Thermal escape and the depinning field of a 180° wall

STUDENT: A flat 180° wall sits in the energy well of a planar defect. It escapes when the field pushes harder than the steepest part of the well pulls back. That is a balance of forces, so where is the assumption?

LECTURER: Let us write the balance as an energy and look for it. The wall is rigid, has area A and moves along its normal x. Its energy per area is s(x). Behind it, at smaller x, the polarisation is +Ps; ahead of it, −Ps. The field E points along +Ps, and Ps is taken as independent of E. A step dx turns the volume A dx from −Ps to +Ps, which changes the field energy by −2PsE A dx. Up to a constant, the energy is therefore

U(x) = A [s(x) − 2PsE x].

The wall can rest where s′(x) = 2PsE. No such place remains once E exceeds

E₀ = max(s′)/(2Ps).

For a Gaussian well, s(x) = −s₀ exp(−x²/(2w²)), the slope is s′ = (s₀x/w²) exp(−x²/(2w²)). It peaks at x = w with the value s₀/(w√e), so

E₀ = s₀/(2Ps w√e).

STUDENT: I still see no gap.

LECTURER: What does the wall do at a field slightly below E₀?

STUDENT: It stays. There is still a place where the forces balance.

LECTURER: That is the assumption. For 0 < E < E₀ there are two such places: a minimum of U at x < w and a maximum at x > w. Between them stands a finite barrier. "It stays" means that the wall never receives the energy to cross it, which is the condition of zero thermal energy. The force balance tells us when the barrier vanishes. Identifying that with escape is a separate step.

STUDENT: Then put in numbers, because I expect nothing to come of it. The wall is a large object compared with kT.

LECTURER: Take a model wall in tetragonal BaTiO₃ at 300 K, with its normal along the a axis. The lattice constant is a = 3.994 Å (compiled value, Wikipedia). The rest is assumed: a well of width w = 3a, which is 1.20 nm; a depth s₀ = 0.005 J/m²; Ps = 0.25 C/m²; and a square wall of side 20 nm that moves as one piece. Both s₀ and Ps stand for the values at this temperature, with s a free energy per area. The force balance gives E₀ = 5.06 × 10⁶ V/m.

STUDENT: And the full well depth is A s₀ = 12.5 eV, while kT is 0.0259 eV. The ratio is 0.00207. So the field should drop by about that fraction.

LECTURER: That compares kT with the barrier at zero field. Near E₀ the barrier is much lower, so we need its dependence on field. Set u = x/w, v = u − 1 and E = E₀(1 − ε). Then

dU/du = A s₀ [u exp(−u²/2) − (1 − ε)/√e].

Expand the first term about its peak. Its slope there is zero and its second derivative is −2/√e, so to second order u exp(−u²/2) = (1 − v²)/√e. Hence

dU/du = (A s₀/√e)(ε − v²).

The minimum lies at v = −√ε and the maximum at v = +√ε. Integrating from one to the other gives the barrier

ΔU = (4/(3√e)) A s₀ ε^(3/2).

STUDENT: So a small reduction of the field leaves a barrier that is smaller still, because of the power 3/2.

LECTURER: Yes. Read the other way, ε is proportional to ΔU^(2/3). Now we need a rule for escape. Assume a rate Γ = (1/τ₀) exp(−ΔU/kT), with a constant attempt time τ₀. Under a field held for a time t, the chance that the wall is still trapped is exp(−Γt). Define the thermal depinning field E_T by Γt = 1, where this chance is 1/e. Then

ΔU = kT ln(t/τ₀).

Equating the two expressions for ΔU gives the first correction:

ε = [(3√e/4) kT ln(t/τ₀)/(A s₀)]^(2/3),
E_T = E₀(1 − ε).

STUDENT: You chose the criterion. Another definition would give another field.

LECTURER: It would, through the logarithm. Requiring Γt = m instead of 1 replaces ln(t/τ₀) by ln(t/(mτ₀)). The power 2/3 and the factor in front stay as they are.

STUDENT: Then give me the size.

LECTURER: For a pulse of t = 100 ns and an assumed τ₀ = 1 ps, ln(t/τ₀) = 11.5. The wall therefore crosses a barrier of 11.5 kT, or 0.298 eV. The correction is ε = 0.0954, so the depinning field falls by 9.54 percent, from 5.06 × 10⁶ V/m to 4.58 × 10⁶ V/m. That is 46 times the fraction you estimated.

STUDENT: But you replaced the top of the Gaussian slope by a parabola. With a shift of that size, the result could come from the replacement.

LECTURER: We can test it by keeping the whole Gaussian. With f = E/E₀, the resting places u₁ < 1 < u₂ are the two roots of u exp(−u²/2) = f/√e. The barrier is then

ΔU = A s₀ [exp(−u₁²/2) − exp(−u₂²/2) − f(u₂ − u₁)/√e].

Setting this equal to kT ln(t/τ₀) and solving numerically gives a reduction of 9.47 percent, against 9.54 percent from the parabola. The parabola overstates the reduction slightly, and the difference is less than a fiftieth of the reduction itself.

STUDENT: The defect is only about a nanometre wide. Would a wider one make the wall less sensitive to temperature?

LECTURER: Look for w in the formula for ε.

STUDENT: It isn't there. Neither is Ps.

LECTURER: Both set the field scale E₀ and cancel from the fraction. With s₀, A, T, t and τ₀ held fixed, doubling w halves E₀ and E_T together. What counts is the energy A s₀. At fixed s₀, ε varies as A^(−2/3), so halving the side of the square wall multiplies ε by 2^(4/3), or 2.52, within this first correction.

STUDENT: And if the field stays on for longer than a pulse?

LECTURER: Then the logarithm grows. For a hold of 1000 s, the same formula gives a reduction of 19.9 percent and a depinning field of 4.06 × 10⁶ V/m.

The barrier ΔU is plotted against E/E₀ for the model wall, with s₀ = 0.005 J/m² and a side of 20 nm, from the whole Gaussian and from the parabola. The horizontal lines mark kT ln(t/τ₀) at 300 K and τ₀ = 1 ps for the 100 ns pulse and the 1000 s hold, and each meets the curves at the depinning field for its time. The two curves nearly coincide, and the line for the longer time meets them at the lower field.

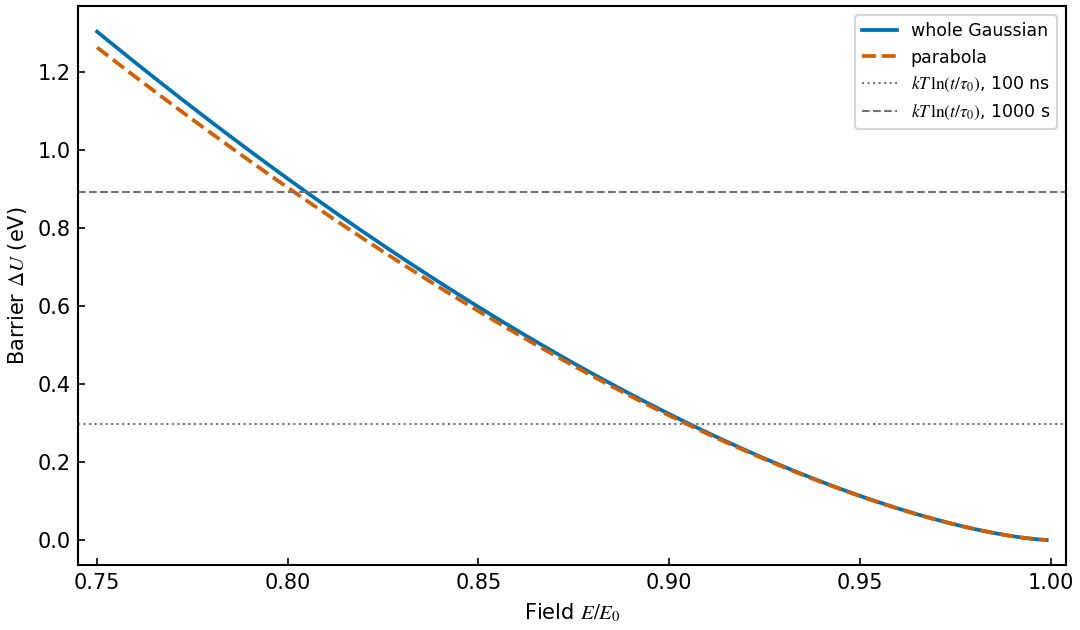

STUDENT: So E₀ is the field at which the barrier vanishes, and a wall at finite temperature can leave below it.

LECTURER: Yes. In the formula, ε goes to zero as T goes to zero at fixed t, and the force-balance result returns. For this model wall at 300 K and a 100 ns pulse, the correction takes 9.5 percent off the field.